## Metal debiasing along a diode finger

A diode finger that carries an electrostatic-discharge current receives it through one metal rail and returns it through another. The ohmic drop along the rails lowers the voltage across those parts of the diode that lie far from the terminals. This loss of local forward bias is called metal debiasing. We derive the resulting current distribution and terminal resistance for a finger that is fed and drained at the same end, and from them its current limit and its power balance. We then move the drain to the other end to find which results depend on the placing of the terminals.

### Premises and conventions

The finger extends along the $x$ axis from $x=0$ to $x=W$. Its long dimension $W$ is called its width, because it is transverse to the current through the junction. An anode rail and a cathode rail run side by side over this whole interval. The model rests on five premises.

1. **One dimension.** Each rail has a single potential at each $x$, written $\phi_{\mathrm a}(x)$ for the anode and $\phi_{\mathrm c}(x)$ for the cathode. Current along $x$ flows in the rails. The semiconductor conducts from a point of the anode rail to the point of the cathode rail with the same $x$, and has no other current path.

2. **Ohmic rails.** The rails have positive resistances per unit length $r_{\mathrm a}$ and $r_{\mathrm c}$. Their sum is $r=r_{\mathrm a}+r_{\mathrm c}$, measured in ohms per length.

3. **Piecewise linear diode.** With the local voltage $V(x)=\phi_{\mathrm a}(x)-\phi_{\mathrm c}(x)$, the current per unit width passing from anode to cathode is
$$
j=\begin{cases}(V-V_0)/\rho, & V>V_0,\\[2pt] 0, & V\le V_0.\end{cases}\tag{1}
$$
Here $V_0$ is the knee voltage. The on-resistance $\rho>0$, measured in ohms times length, includes everything between the two rails: contacts, junction and well. A strip of width $\Delta x$ has the differential resistance $\rho/\Delta x$.

4. **Constant parameters and steady state.** The quantities $r_{\mathrm a}$, $r_{\mathrm c}$, $\rho$ and $V_0$ are independent of position and of current; in particular the temperature is held fixed. The stored charge does not change with time.

5. **Terminals at the same end.** A current $I>0$ enters the anode rail at $x=0$ and leaves the cathode rail at $x=0$. Both rails are open at $x=W$.

The rail currents $I_{\mathrm a}(x)$ and $I_{\mathrm c}(x)$ are both counted positive in the direction of increasing $x$, and a prime denotes $d/dx$. The terminal voltage is $V_{\mathrm T}=V(0)$. The resistance of the finger is defined as the slope $R=dV_{\mathrm T}/dI$ of its conducting branch.

### Reduction of the two rails to one equation

Consider the slice between $x$ and $x+\Delta x$. By Ohm's law the potential of the anode rail falls across it by $r_{\mathrm a}I_{\mathrm a}\Delta x$, to first order in $\Delta x$, and that of the cathode rail by $r_{\mathrm c}I_{\mathrm c}\Delta x$. Dividing by $\Delta x$ and letting $\Delta x\to0$ gives
$$
\phi_{\mathrm a}'=-r_{\mathrm a}I_{\mathrm a},\qquad \phi_{\mathrm c}'=-r_{\mathrm c}I_{\mathrm c}.\tag{2}
$$
In the same slice the current $j\,\Delta x$ leaves the anode rail and enters the cathode rail. No charge accumulates, so Kirchhoff's current law gives
$$
I_{\mathrm a}'=-j,\qquad I_{\mathrm c}'=+j.\tag{3}
$$

Adding the two equations (3) shows that $I_{\mathrm a}+I_{\mathrm c}$ is independent of $x$. Both currents vanish at the open end, so the constant is zero. The rails therefore carry equal and opposite currents at every point, and we write
$$
i(x)=I_{\mathrm a}(x)=-I_{\mathrm c}(x).
$$
Subtracting the second of equations (2) from the first then yields
$$
V'=-r_{\mathrm a}I_{\mathrm a}+r_{\mathrm c}I_{\mathrm c}=-(r_{\mathrm a}+r_{\mathrm c})\,i=-r\,i.\tag{4}
$$
The two drops add because, on moving away from the terminals, the anode potential falls while the cathode potential rises. This is the step through which the rail resistances enter as their sum.

Suppose for now that the diode conducts at every $x$; this will be verified from the solution. Equations (1) and (3) give
$$
i'=-j=-\frac{V-V_0}{\rho}.\tag{5}
$$
We differentiate (5) and insert (4). The constant $V_0$ drops out, leaving
$$
i''=\frac{r}{\rho}\,i,\qquad i(0)=I,\qquad i(W)=0,\tag{6}
$$
where the boundary conditions express premise 5.

The parameters combine into a length, a resistance and a pure number:
$$
\lambda=\sqrt{\frac{\rho}{r}},\qquad R_0=\sqrt{r\rho},\qquad \theta=\frac{W}{\lambda}=W\sqrt{\frac{r}{\rho}}.\tag{7}
$$
We call $\lambda$ the transfer length and $R_0$ the characteristic resistance. They satisfy $R_0=r\lambda=\rho/\lambda$. Thus $\lambda$ is the width of a section for which the summed rail resistance equals the diode resistance. Likewise $\theta^2=rW/(\rho/W)$ is the ratio of these two resistances for the whole finger.

### Solution and terminal resistance

Equation (6) reads $i''=i/\lambda^2$. It is linear and of second order, and its general solution can be written about the open end as
$$
i(x)=A\sinh\frac{W-x}{\lambda}+B\cosh\frac{W-x}{\lambda}.
$$
The condition $i(W)=0$ requires $B=0$. The condition $i(0)=I$ then requires $A=I/\sinh\theta$. The rail current is therefore
$$
i(x)=I\,\frac{\sinh[(W-x)/\lambda]}{\sinh\theta}.\tag{8}
$$
From (5), the diode current per unit width and the local voltage are
$$
j(x)=\frac{I}{\lambda}\,\frac{\cosh[(W-x)/\lambda]}{\sinh\theta},\qquad
V(x)=V_0+R_0I\,\frac{\cosh[(W-x)/\lambda]}{\sinh\theta}.\tag{9}
$$
The hyperbolic cosine is positive, so $V(x)>V_0$ on the whole finger for every $I>0$. This verifies the supposition made in (5).

It remains to exclude a second solution in which part of the finger is switched off. Let $V_1$, $j_1$ be the solution (9), let $V_2$, $j_2$ be any solution with the same terminal current, and put $w=V_1-V_2$. Equations (3) and (4) hold on either branch of (1) and give $w''=r(j_1-j_2)$, with $w'=0$ at both ends. Multiplying by $w$ and integrating by parts gives
$$
\int_0^W (w')^2\,dx+r\int_0^W (V_1-V_2)(j_1-j_2)\,dx=0.
$$
By (1), $j$ is a nondecreasing function of $V$, so neither integrand is negative and both must vanish. Since $V_1>V_0$, any value $V_2\ne V_1$ would give $j_2\ne j_1$ and make the second integrand positive. Hence $V_2=V_1$, and the solution is unique.

Setting $x=0$ in (9) gives the terminal characteristic
$$
V_{\mathrm T}=V_0+R_0I\coth\theta .
$$
It is a straight line with the same knee voltage as the local law (1). Its slope is the required resistance:
$$
\boxed{\,R=\sqrt{r\rho}\;\coth\!\left(W\sqrt{\frac{r}{\rho}}\right)}\tag{10}
$$
Under premises 1 to 5, this holds for every width and every positive current.

The debiasing is the difference $\Delta V$ between the local voltages at the two ends. Using (9) and the identity $(\cosh\theta-1)/\sinh\theta=\tanh(\theta/2)$, we find
$$
\Delta V=V(0)-V(W)=R_0I\tanh\frac{\theta}{2}.\tag{11}
$$
Comparison of (2) with (4) gives $\phi_{\mathrm a}'=(r_{\mathrm a}/r)V'$ and $\phi_{\mathrm c}'=-(r_{\mathrm c}/r)V'$. The fraction $r_{\mathrm a}/r$ of the debiasing is therefore a fall of the anode potential, and the fraction $r_{\mathrm c}/r$ is a rise of the cathode potential.

### Narrow and wide fingers

Since $R_0=(\rho/W)\,\theta$, equation (10) can be written
$$
R=\frac{\rho}{W}\,\theta\coth\theta .\tag{12}
$$
The factor $\rho/W$ is the resistance the finger would have with rails of zero resistance. To bound the other factor we use the partial-fraction expansion of the hyperbolic cotangent,
$$
\theta\coth\theta=1+2\theta^2\sum_{n=1}^{\infty}\frac{1}{n^2\pi^2+\theta^2}.
$$
For positive $p$ and $q$, the quantity $1/(p+q)$ lies between $1/p-q/p^2$ and $1/p$. We apply this to each term with $p=n^2\pi^2$ and $q=\theta^2$. The sums $\sum(n\pi)^{-2}=1/6$ and $\sum(n\pi)^{-4}=1/90$ then give
$$
1+\frac{\theta^2}{3}-\frac{\theta^4}{45}<\theta\coth\theta<1+\frac{\theta^2}{3}
$$
for all $\theta>0$. Multiplication by $\rho/W$ turns this into
$$
\frac{\rho}{W}+\frac{rW}{3}-\frac{r^2W^3}{45\rho}<R<\frac{\rho}{W}+\frac{rW}{3}.\tag{13}
$$
A narrow finger, with $\theta\ll1$, thus acts as the diode resistance in series with one third of the summed rail resistance. This lumped estimate is too high, by less than the fraction $\theta^4/45$ of $\rho/W$.

For a wide finger we express the hyperbolic cotangent through exponentials, and we also differentiate (10) with respect to the width:
$$
R=R_0\left(1+\frac{2}{e^{2\theta}-1}\right),\qquad
\frac{\partial R}{\partial W}=-\frac{r}{\sinh^2\theta}.\tag{14}
$$
The resistance decreases monotonically with $W$ and approaches $R_0$ from above. No increase of width at fixed $r$ and $\rho$ brings it below $\sqrt{r\rho}$. In the limit $W\to\infty$ at fixed $x$, equation (9) becomes $j=(I/\lambda)e^{-x/\lambda}$. The part of such a finger beyond a distance $x$ therefore carries the fraction $e^{-x/\lambda}$ of the current.

### Current crowding and the current limit

According to (9), $j$ decreases monotonically from the fed end to the open end. The ratio of its end values, and the ratio of its peak to its mean $I/W$, are
$$
\frac{j(0)}{j(W)}=\cosh\theta,\qquad \frac{j(0)}{I/W}=\theta\coth\theta.\tag{15}
$$
Comparison with (12) shows that the rails raise the peak current per unit width by the same factor as they raise the resistance.

Define the effective width as the width of a uniformly conducting finger that carries the same total current at the same peak value of $j$:
$$
W_{\mathrm{eff}}=\frac{I}{j(0)}=\lambda\tanh\theta,\qquad R=\frac{\rho}{W_{\mathrm{eff}}}.\tag{16}
$$
Because $\tanh\theta$ is smaller than both $\theta$ and $1$, the effective width is smaller than both $W$ and $\lambda$.

We now add a design criterion as a further premise: $j$ must nowhere exceed a prescribed value $j_{\max}$, and premises 1 to 4 hold up to that value. The limit is reached first at $x=0$, when the terminal current equals
$$
I_{\max}=j_{\max}W_{\mathrm{eff}}=j_{\max}\sqrt{\frac{\rho}{r}}\,\tanh\!\left(W\sqrt{\frac{r}{\rho}}\right).\tag{17}
$$
The allowed current tends to $j_{\max}W$ for a narrow finger and saturates at $j_{\max}\lambda$ for a wide one. In the wide limit it is proportional to $r^{-1/2}$, so doubling it at fixed $\rho$ and $j_{\max}$ requires a fourfold reduction of the rail resistance per length.

### Power balance

The dissipated power gives a second route to $R$. Per unit length the two rails together dissipate $r_{\mathrm a}i^2+r_{\mathrm c}i^2=ri^2$. The diode absorbs $Vj=V_0j+\rho j^2$, and the first of these terms integrates to $V_0I$. For the other terms we substitute $y=(W-x)/\lambda$ and use
$$
\int_0^\theta\sinh^2y\,dy=\frac{\sinh\theta\cosh\theta-\theta}{2},\qquad
\int_0^\theta\cosh^2y\,dy=\frac{\sinh\theta\cosh\theta+\theta}{2}.
$$
With (8), (9) and $r\lambda=\rho/\lambda=R_0$, the powers in the metal and in the on-resistance of the diode are
$$
P_{\mathrm m}=\int_0^W ri^2\,dx=\frac{R_0I^2}{2}\left(\coth\theta-\frac{\theta}{\sinh^2\theta}\right),
$$
$$
P_{\mathrm d}=\int_0^W \rho j^2\,dx=\frac{R_0I^2}{2}\left(\coth\theta+\frac{\theta}{\sinh^2\theta}\right).\tag{18}
$$
Their sum is $R_0I^2\coth\theta=RI^2$, in agreement with (10). The total absorbed power $V_0I+RI^2$ equals the power $V_{\mathrm T}I$ delivered at the terminals.

The same integral explains the factor $1/3$ in (13). As $\theta\to0$ the diode current becomes uniform and (8) tends to $i=I(1-x/W)$. The mean of $i^2$ over the finger is then $I^2/3$, so the rails dissipate $(rW/3)I^2$.

The share of the metal in the ohmic power $RI^2$ is
$$
\eta=\frac{P_{\mathrm m}}{RI^2}=\frac12-\frac{\theta}{\sinh2\theta}.\tag{19}
$$
Since $\sinh 2\theta>2\theta$, this share lies between $0$ and $1/2$, and it approaches $1/2$ for a wide finger. It also measures the sensitivity of $R$ to the metal. From (7), both $R_0$ and $\theta$ are proportional to $r^{1/2}$, while $d\ln\coth\theta/d\theta=-2/\sinh2\theta$. With $R_0\propto\rho^{1/2}$ and $\theta\propto\rho^{-1/2}$ treated in the same way, logarithmic differentiation of (10) gives
$$
\frac{\partial\ln R}{\partial\ln r}=\eta,\qquad \frac{\partial\ln R}{\partial\ln\rho}=1-\eta.\tag{20}
$$

### Dependence on the position of the drain

To isolate the role of premise 5, we keep premises 1 to 4 and the feed at $x=0$, but let the current leave the cathode rail at $x=W$. The anode rail is then open at $x=W$ and the cathode rail at $x=0$. The constant sum of the rail currents is now $I_{\mathrm a}+I_{\mathrm c}=I$, and (4) is replaced by
$$
V'=-rI_{\mathrm a}+r_{\mathrm c}I.
$$
Write $a=r_{\mathrm a}/r$ and $c=r_{\mathrm c}/r$, so that $a+c=1$. Differentiating $I_{\mathrm a}'=-(V-V_0)/\rho$ gives $I_{\mathrm a}''=(I_{\mathrm a}-cI)/\lambda^2$, which has the constant $cI$ as a particular solution. The solution with $I_{\mathrm a}(0)=I$ and $I_{\mathrm a}(W)=0$, and the diode current that follows from it, are
$$
I_{\mathrm a}=I\left[c+\frac{a\sinh[(W-x)/\lambda]-c\sinh(x/\lambda)}{\sinh\theta}\right],
$$
$$
j=\frac{I}{\lambda}\,\frac{a\cosh[(W-x)/\lambda]+c\cosh(x/\lambda)}{\sinh\theta}.\tag{21}
$$
Again $j$ is positive everywhere, so the whole finger conducts.

The terminal voltage is now $\phi_{\mathrm a}(0)-\phi_{\mathrm c}(W)$. We evaluate it along the path that crosses the diode at $x=0$ and then follows the cathode rail:
$$
V_{\mathrm T}=V_0+\rho j(0)+r_{\mathrm c}\int_0^W(I-I_{\mathrm a})\,dx .
$$
By (21), $\rho j(0)=R_0I(a\cosh\theta+c)/\sinh\theta$, and the integral equals $I\lambda[a\theta+(c-a)\tanh(\theta/2)]$. Using $a+c=1$, the first expression can be rewritten as $R_0I[\coth\theta-c\tanh(\theta/2)]$. Since $r_{\mathrm c}\lambda=cR_0$ and $c-a-1=-2a$, the terms combine into the resistance for opposite terminals,
$$
R_{\mathrm{opp}}=R+\frac{r_{\mathrm a}r_{\mathrm c}}{r^2}\,R_0\left(\theta-2\tanh\frac{\theta}{2}\right).\tag{22}
$$
The bracket is positive, so $R_{\mathrm{opp}}>R$. The resistance now depends on how $r$ is divided between the rails.

The current $j$ in (21) is a convex function of $x$ and takes its maximum at an end. Its end values are proportional to $a\cosh\theta+c$ and $a+c\cosh\theta$. Both are smaller than the corresponding factor $\cosh\theta$ at the fed end in (9). Their sum is independent of $a$, so the peak is lowest for equal rails, for which
$$
W_{\mathrm{eff,opp}}=2\lambda\tanh\frac{\theta}{2}.\tag{23}
$$
Moving the drain to the far end thus lowers the peak current per unit width and raises the terminal resistance.

### Numerical illustration

Take a well diode of width $W$ = 50 µm, fed and drained at the same end through first-level copper rails, and carrying $I$ = 0.2 A. We represent each rail by a model line with an assumed resistivity $\varrho_{\mathrm m}$ = 2 × 10⁻⁸ Ω m, an assumed thickness $t$ = 0.2 µm and an assumed breadth $b$ = 2 µm. For the diode we assume $\rho$ = 40 Ω µm, $V_0$ = 0.8 V and a design limit $j_{\max}$ = 15 mA/µm. All the results below belong to this model.

Each rail has the resistance per length $\varrho_{\mathrm m}/(bt)$ = 0.0500 Ω/µm, so $r$ = 0.100 Ω/µm. Equation (7) gives $\lambda$ = 20 µm, $R_0$ = 2 Ω and $\theta$ = 2.50. By (10) the resistance of the finger is

$R$ = 2.03 Ω,

and the terminal voltage is 1.21 V. With rails of zero resistance the finger would have $\rho/W$ = 0.800 Ω, so the metal raises the resistance by the factor 2.53. The lumped estimate $\rho/W+rW/3$ gives 2.47 Ω, which is too high by 22 percent.

Equations (8) and (9) give the following distribution.

| $x/W$ | Rail current $i$ (mA) | Diode current $j$ (mA/µm) | Local voltage $V$ (V) |
|---|---|---|---|
| 0 | 200 | 10.1 | 1.205 |
| 1/4 | 105 | 5.52 | 1.021 |
| 1/2 | 53.0 | 3.12 | 0.925 |
| 3/4 | 22.0 | 1.99 | 0.879 |
| 1 | 0 | 1.65 | 0.866 |

The debiasing (11) is 0.339 V, shared equally between the two rails. The fed end conducts 6.13 times as much current per unit width as the open end, and its value stays below $j_{\max}$. Of the ohmic power $RI^2$ = 81.1 mW, the rails dissipate 37.8 mW, a share $\eta$ = 0.466.

The effective width (16) is 19.7 µm. The current limit (17) is therefore 296 mA, compared with $j_{\max}W$ = 750 mA for uniform conduction. Three changes of layout follow from (10), (17), (22) and (23), with all other parameters kept fixed.

| Layout | Resistance (Ω) | Current limit (mA) |
|---|---|---|
| Original finger | 2.03 | 296 |
| Finger width $W$ doubled | 2.00 | 300 |
| Rail breadth $b$ doubled | 1.50 | 400 |
| Drain moved to the far end | 2.43 | 509 |

Doubling the finger width and doubling the rail breadth use the same additional metal area. The first lowers the resistance by 1.3 percent and the second by 26 percent. Among the four layouts, the broader rails give the lowest resistance, while the drain at the far end gives both the highest current limit and the highest resistance.

The plot below shows the resistances (10) and (22) against the finger width, for equal rails with $r$ = 0.100 Ω/µm and $\rho$ = 40 Ω µm, together with the lumped estimate and the value $\rho/W$ for rails of zero resistance. With both terminals at the same end, $R$ follows the lumped estimate up to about $W=\lambda$ = 20 µm and then levels off at $R_0$ = 2 Ω, although $\rho/W$ continues to fall. With the drain at the far end, $R_{\mathrm{opp}}$ passes through a minimum, beyond which a wider finger has a higher resistance.

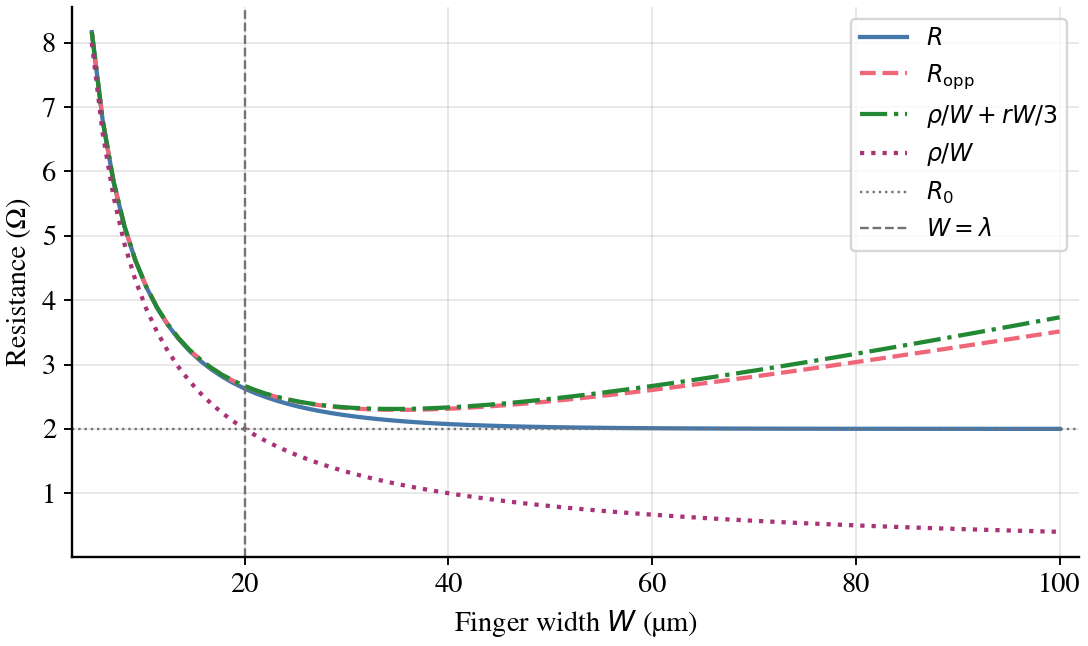

